# Appendix A. Limits and scaling of electron scattering by a point dipole

## A.1 Conventions and dimensionless groups

A nonrelativistic electron of mass $m$, charge $-e$, wave number $k$ and energy $E=\hbar^2k^2/2m$ scatters from a neutral molecule whose centre is held at the origin. The molecule is represented by a point dipole $D\mathbf n$, with the unit vector $\mathbf n$ pointing from negative to positive charge. The whole interaction is taken to be

$$V(\mathbf r)=-\frac{eD}{4\pi\varepsilon_0}\,\frac{\mathbf n\cdot\hat{\mathbf r}}{r^2}.\tag{A1}$$

With $\boldsymbol\rho=k\mathbf r$ the Schrödinger equation becomes

$$\left(\nabla_\rho^2+1+2g\,\frac{\mathbf n\cdot\hat{\boldsymbol\rho}}{\rho^2}\right)\psi=0,\qquad g=\frac{meD}{4\pi\varepsilon_0\hbar^2}=\frac{D}{ea_0},\tag{A2}$$

where $a_0$ is the Bohr radius. The energy has dropped out. Provided the boundary condition at the origin brings in no length, any finite cross section is therefore $k^{-2}$ times a function of $g$.

An energy transfer $\Delta$ to the molecule and a finite charge separation $a$ each add one dimensionless group:

$$\sigma=\frac{1}{k^2}\,\Phi(g,\eta,y),\qquad \eta=\frac{\Delta}{E},\qquad y=2ka.\tag{A3}$$

The groups $\eta$ and $y$ are varied one at a time in the first Born approximation, which keeps the term of order $g^2$ in $\Phi$. Section A.5 examines the dependence on $g$ at $\eta=y=0$. Formulas are in atomic units with $k_B=1$ unless $\hbar$ appears; in these units $g=D$.

## A.2 The fixed point dipole

Let $\mathbf k$ and $\mathbf k'$ be the initial and final wave vectors, $\theta$ the angle between them, and $\mathbf q=\mathbf k-\mathbf k'$. The scattered wave is $fe^{ikr}/r$. Since $\mathbf n\cdot\hat{\mathbf r}/r^2=-\mathbf n\cdot\nabla(1/r)$, and the Fourier transform of $1/r$ is $4\pi/q^2$, an integration by parts gives the Born amplitude

$$f=-\frac{1}{2\pi}\int e^{i\mathbf q\cdot\mathbf r}\,V\,d^3r=2ig\,\frac{\mathbf n\cdot\mathbf q}{q^2}.\tag{A4}$$

The radial integral depends on $r$ through $qr$, so a transfer $q$ probes distances of order $1/q$. For random orientations $(\mathbf n\cdot\hat{\mathbf q})^2$ averages to $1/3$, and

$$\frac{d\sigma}{d\Omega}=\frac{4g^2}{3q^2},\qquad q=2k\sin\frac\theta2.\tag{A5}$$

The momentum-transfer weight $1-\cos\theta=q^2/2k^2$ cancels the denominator. The weighted integrand is then isotropic, and the momentum-transfer cross section $\sigma_m$ takes the value

$$\sigma_0=\frac{8\pi g^2}{3k^2}=\frac{4\pi g^2\hbar^2}{3mE}.\tag{A6}$$

Without the weight, $d\Omega=2\pi q\,dq/k^2$ gives for the scattering through angles larger than $\theta_0$

$$\sigma(\theta>\theta_0)=\sigma_0\ln\frac{1}{\sin(\theta_0/2)}.\tag{A7}$$

The integral cross section thus diverges logarithmically as $\theta_0\to0$. The divergence comes from small $q$, that is, from large distances.

## A.3 Inelasticity

Let the molecule be a rigid rotor with the magnetic sublevels of its initial level equally populated. The amplitude for a transition is the matrix element of (A4) between rotor states. Each line $j$ has an energy transfer $\Delta_j$, positive for excitation, and a strength $s_j$, defined as $\lvert\langle\text{final}|\mathbf n|\text{initial}\rangle\rvert^2$ summed over final and averaged over initial sublevels. Closure and $\mathbf n^2=1$ give $\sum_js_j=1$.

For one open line put $\xi=k'/k=\sqrt{1-\eta}$. Including the ratio of outgoing to incoming flux,

$$\frac{d\sigma_j}{d\Omega}=s_j\,\xi\,\frac{4g^2}{3q^2},\qquad q^2=k^2\left[(1-\xi)^2+4\xi\sin^2\frac\theta2\right].\tag{A8}$$

The transfer now runs from $q_{\min}=\lvert k-k'\rvert$ to $k+k'$, and $d\Omega=2\pi q\,dq/(kk')$. Integration gives

$$\sigma_j=s_j\sigma_0\Lambda,\qquad \Lambda=\ln\frac{1+\xi}{\lvert1-\xi\rvert}=\ln\frac{(1+\xi)^2}{\lvert\eta\rvert}.\tag{A9}$$

A nonzero energy transfer therefore cuts off the divergence, whereas a line with $\Delta_j=0$ and $s_j>0$ retains it.

We define the inelastic momentum-transfer cross section by the fractional loss of forward momentum, $1-\xi\cos\theta=q^2/2k^2+\eta/2$. The same integration gives

$$\sigma_{m,j}=s_j\sigma_0M,\qquad M=\xi+\frac\eta2\,\Lambda.\tag{A10}$$

Three limits follow. For small $\lvert\eta\rvert$ we insert $\xi=1-\eta/2-\eta^2/8-\dots$ in the second form of $\Lambda$. Near threshold we expand $\Lambda=2\operatorname{artanh}\xi$. For de-excitation by a slow electron we expand $\Lambda=2\operatorname{artanh}(1/\xi)$.

| Regime | $\Lambda$ | $M$ |
|---|---|---|
| Fast electron, $\lvert\eta\rvert\ll1$ | $\ln\frac{4}{\lvert\eta\rvert}-\frac\eta2-\frac{3\eta^2}{16}$ | $1+\frac\eta2\left(\ln\frac{4}{\lvert\eta\rvert}-1\right)-\frac{3\eta^2}{8}$ |
| Excitation threshold, $\xi\ll1$ | $2\xi+\frac{2\xi^3}{3}$ | $2\xi-\frac{2\xi^3}{3}$ |
| Slow de-excitation, $\xi\gg1$ | $\frac2\xi+\frac{2}{3\xi^3}$ | $\frac{2}{3\xi}+\frac{2}{15\xi^3}$ |

For fast electrons $\sigma_j$ scales as $E^{-1}\ln(4E/\lvert\Delta_j\rvert)$, while $M\to1$ and the sum rule restores (A6). The leading correction to $M$ is odd in $\eta$, so it cancels between two lines of equal strength and opposite energy transfer. At threshold $\sigma_j$ rises as $(E-\Delta_j)^{1/2}$. In slow de-excitation $k'$ tends to a constant and $\sigma_j\to16\pi g^2s_j/(3kk')$, which is inversely proportional to the incident speed.

The crossover in angle lies where the two terms of $q^2$ in (A8) are equal, at $\theta_c\simeq\lvert\eta\rvert/2$ for fast electrons. The differential cross section levels off below $\theta_c$ and approaches $s_j$ times (A5) above it.

The crossover in energy is marked by the maximum of the excitation cross section. At fixed $\Delta_j$ we have $\sigma_j\propto(1-\xi^2)\Lambda$, and $d\Lambda/d\xi=2/(1-\xi^2)$ places the maximum at $\xi\Lambda=1$, where $E/\Delta_j$ is 1.72. Likewise $dM/d\xi=2-\xi\Lambda$, so for excitation $M$ peaks at $\xi\Lambda=2$. There $E/\Delta_j$ is 3.28 and $M=1/\xi$ is 1.20.

## A.4 Finite size

Replace the fixed point dipole by charges $\pm g/a$ at $\pm a\mathbf n/2$. Their Coulomb amplitudes add to $f=4ig\sin(a\,\mathbf q\cdot\mathbf n/2)/(aq^2)$, and the orientation average is

$$\frac{d\sigma}{d\Omega}=\frac{8g^2}{a^2q^4}\left(1-\frac{\sin qa}{qa}\right).\tag{A11}$$

This reduces to (A5) for $qa\ll1$, so a finite size leaves the forward divergence in place. With the weight $q^2/2k^2$ and the variable $t=qa$, we find $\sigma_m=\sigma_0G(y)$, where

$$G(y)=\frac{12}{y^2}\int_0^y\left(1-\frac{\sin t}{t}\right)\frac{dt}{t}=\frac{12}{y^2}\left[\ln y+\gamma-1-\operatorname{Ci}y+\frac{\sin y}{y}\right].\tag{A12}$$

Here $\gamma$ is Euler's constant and $\operatorname{Ci}$ the cosine integral. Expanding the integrand for small $y$, and using $\operatorname{Ci}y=\sin y/y-\cos y/y^2+O(y^{-3})$ for large $y$, gives

$$G=1-\frac{y^2}{40}+O(y^4),\qquad G=\frac{12}{y^2}\left[\ln y+\gamma-1+\frac{\cos y}{y^2}+O(y^{-3})\right].\tag{A13}$$

At low energy the relative correction to (A6) is $-(ka)^2/10$. At high energy $\sigma_m$ falls as $E^{-2}\ln E$ instead of $E^{-1}$. We place the crossover at $G=1/2$, where $y$ is 5.63.

## A.5 Coupling strength

Changing the sign of $g$ is equivalent to reversing $\mathbf n$. Orientation averages are therefore even in $g$, and in a power series for $\sigma_m$ the term after (A6) is of relative order $g^2$.

The scale on which $g$ counts as large follows from separating (A2). Let $\vartheta$ be the angle between $\mathbf r$ and $\mathbf n$, and $\mathbf L$ the orbital angular momentum. With $\psi=u(r)Y(\hat{\mathbf r})/r$,

$$(\mathbf L^2-2g\cos\vartheta)\,Y=\nu Y,\qquad u''+\left(k^2-\frac{\nu}{r^2}\right)u=0.\tag{A14}$$

The lowest eigenvalue $\nu_0$ belongs to an axially symmetric $Y$. In the basis of spherical harmonics $Y_{l0}$, the operator $\mathbf L^2$ has diagonal elements $l(l+1)$, and $\cos\vartheta$ connects $l-1$ with $l$ through the element $l/\sqrt{4l^2-1}$.

**Weak coupling.** Eliminating the components with $l\ge1$ gives a continued fraction, which is solved by iteration:

$$\nu_0=-\cfrac{4g^2/3}{2-\nu_0-\cfrac{16g^2/15}{6-\nu_0-\dots}}=-\frac{2g^2}{3}+\frac{22g^4}{135}+O(g^6).\tag{A15}$$

For $\nu_0>-1/4$ put $\lambda=-\tfrac12+\sqrt{\nu_0+\tfrac14}$ and choose the solution that behaves as $r^{\lambda+1}$ at the origin. It is $u\propto\sqrt r\,J_{\lambda+1/2}(kr)$, with the asymptotic form $\sin(kr-\pi\lambda/2)$. Its phase relative to a free s wave is

$$\delta_0=-\frac{\pi\lambda}{2}=\frac{\pi g^2}{3}+\frac{19\pi g^4}{135}+O(g^6).\tag{A16}$$

This phase is independent of $k$. It has no term linear in $g$ and is therefore absent from the first-order amplitude (A4).

**Strong coupling.** For $g\gg1$ the function $Y$ is confined to $\vartheta\sim g^{-1/4}$. The angular operator becomes $-2g-\nabla_\vartheta^2+g\vartheta^2$, a two-dimensional oscillator, and

$$\nu_0=-2g+2\sqrt g+O(1).\tag{A17}$$

**Crossover.** The two regimes are divided by $\nu_0=-1/4$. Diagonalisation in the basis $l<24$ locates this point at $g_c=$ 0.6393. For $g>g_c$ the solutions near the origin are $\sqrt r\,\sin[\beta\ln(r/r_0)]$ with $\beta^2=-\nu_0-1/4$, and choosing one of them introduces a length $r_0$. The scaling $\sigma_m\propto k^{-2}$ thus extends beyond first order for $g<g_c$, while for $g>g_c$ the function $\Phi$ acquires the further argument $kr_0$.

## A.6 Drift: temperature and density

Consider electrons in a gas of fixed, randomly oriented dipoles of number density $N$. The premises are independent elastic collisions, a Maxwellian unperturbed distribution $F_0$ at temperature $T$, and a response linear in the electric field $\boldsymbol{\mathcal E}$. The Boltzmann equation then gives the perturbation $F_1=-\tau\,\mathbf v\cdot\boldsymbol{\mathcal E}\,F_0/T$, with $\tau=1/(Nv\sigma_m)$. The drift velocity is $-\mu\boldsymbol{\mathcal E}$, with mobility $\mu=\langle v^2\tau\rangle/3T$.

Equation (A6) gives $\tau=3v/(8\pi g^2N)$. The Maxwellian moments are $\langle v^3\rangle=4T\bar v$ and $\langle v^5\rangle=6T\langle v^3\rangle$, where $\bar v$ is the mean speed. Restoring units,

$$\mu N=\frac{em\bar v}{2\pi g^2\hbar^2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.\tag{A18}$$

Hence $\mu N\propto T^{1/2}/D^2$. By (A13) a finite size multiplies $\tau$ by $1+a^2v^2/10$, and therefore multiplies $\mu$ by $1+3a^2mk_BT/(5\hbar^2)$ to leading order.

**Temperature.** The integral for $\mu$ weights electron energies as $E^2e^{-E/T}dE$. With $z=\Delta/T$ for an excitation energy $\Delta$, the fraction contributed by electrons with $\eta>1$ is

$$P(z)=1-e^{-z}\left(1+z+\frac{z^2}{2}\right).\tag{A19}$$

At high temperature $P\simeq(z^3/6)(1-3z/4)$, and the integral is carried by the fast-electron regime of Section A.3. At low temperature $1-P\simeq(z^2/2)e^{-z}(1+2/z)$, and it is carried by electrons below threshold, for which the expansion about the fixed dipole does not apply. The crossover $P=1/2$ lies at $z=$ 2.67.

**Density.** The collision range $1/q_{\min}$ equals the molecular spacing $N^{-1/3}$ at a density $N_1$. The mean free path $1/(N\sigma_0)$ equals $1/k$ at a density $N_2$:

$$N_1=q_{\min}^3\simeq\left(\frac{\Delta}{k}\right)^3,\qquad N_2=\frac{3k^3}{8\pi g^2},\tag{A20}$$

where the approximate form holds for $\eta\ll1$. At $E=T$ they scale as $T^{-3/2}$ and $T^{3/2}$ respectively. We take the premise of independent collisions to mean that $N$ is small compared with both.

## A.7 Numbers for a model polar gas

All results of this section belong to a model system, an ideal gas of point dipoles with an assumed moment $D=$ 1.5 debye, at 300 K and 100 Pa. The density is 2.41 × 10²² m⁻³ and the coupling is $g=$ 0.590.

This coupling is below the critical value, with $g/g_c=$ 0.923. The phase $\delta_0$ is 0.493 rad from diagonalisation, against 0.365 rad from the first term of (A16). The cross sections and the mobility below are the leading terms of an expansion whose parameter $g^2$ is 0.348.

Equation (A6) gives $\sigma_0E=$ 0.111 eV nm². Equation (A18) gives $\mu N=$ 6.45 × 10²³ V⁻¹ m⁻¹ s⁻¹, or a mobility of 26.7 m² V⁻¹ s⁻¹ at the stated pressure.

For the other two groups we assume a single excitation line of unit strength with $\Delta=$ 5 meV, and an assumed charge separation $a=$ 0.1 nm. The second row of the table is $E=k_BT$.

| $E$ (meV) | $\sigma_0$ (nm²) | $\eta$ | $\Lambda$ | $M-1$ | $1-G$ |
|---|---|---|---|---|---|
| 10 | 11.1 | 0.500 | 1.76 | 0.148 | 2.62 × 10⁻⁴ |
| 25.9 | 4.30 | 0.193 | 2.92 | 0.181 | 6.78 × 10⁻⁴ |
| 100 | 1.11 | 0.0500 | 4.36 | 0.0836 | 0.00262 |
| 1000 | 0.111 | 0.00500 | 6.68 | 0.0142 | 0.0258 |

The inelastic correction to $\sigma_m$ exceeds the size correction in the first three rows, and the order is reversed in the last. The two are equal in magnitude at 0.72 eV.

A plateau near the fixed-dipole value $\sigma_m/\sigma_0=1$ surrounds this energy in the figure, which shows $M$ for $\Delta=$ 5 meV and $G$ for $a=$ 0.1 nm against the electron energy. Towards lower energies $M$ rises to 1.20 at 16.4 meV, a little below $k_BT$, and then drops towards zero at threshold. Towards higher energies the charge separation is resolved, and $G$ falls through $1/2$ at 30.2 eV.

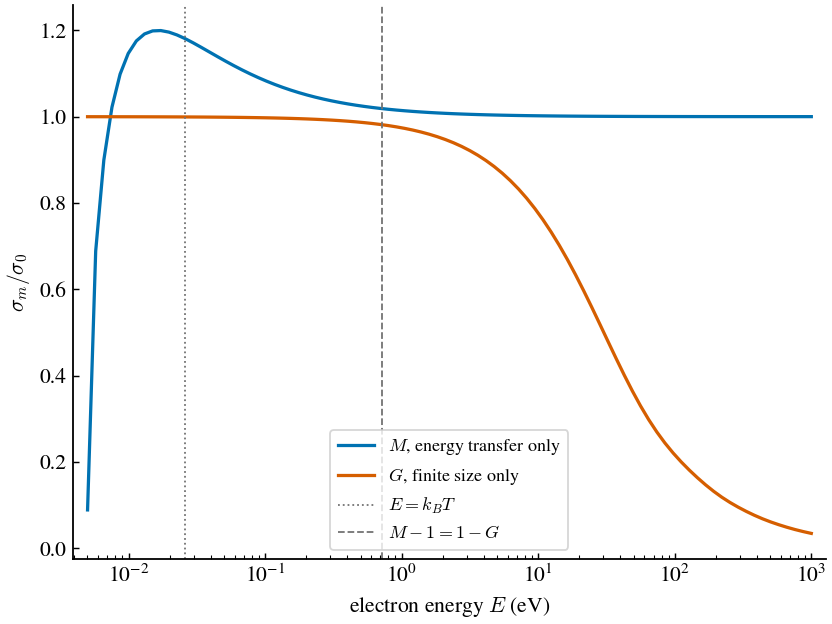

At $E=k_BT$ the cutoff angle $\theta_c$ from (A8) is 0.108 rad and the range $1/q_{\min}$ is 11.9 nm. At the stated temperature the fraction $P$ is 0.0010, and the finite size raises the mobility by a fraction 0.0020.

| Crossover | Condition | Location |
|---|---|---|
| Critical coupling | $\nu_0=-1/4$ | $D=$ 1.625 debye |
| Maximum of the excitation cross section | $\xi\Lambda=1$ | $E=$ 8.62 meV |
| Maximum of $M$ | $\xi\Lambda=2$ | $E=$ 16.4 meV |
| Charge separation resolved | $G=1/2$ | $E=$ 30.2 eV |
| Half the mobility integral below threshold | $P=1/2$ | $T=$ 21.7 K |
| Range equals spacing, at $E=k_BT$ | $N=N_1$ | $N=$ 5.9 × 10²³ m⁻³ |
| Mean free path equals $1/k$, at $E=k_BT$ | $N=N_2$ | $N=$ 1.9 × 10²⁶ m⁻³ |

The thermal energy lies above both inelastic crossovers and below the size crossover. The gas lies below both density crossovers, with $N/N_1=$ 0.041 and $N/N_2=$ 1.3 × 10⁻⁴.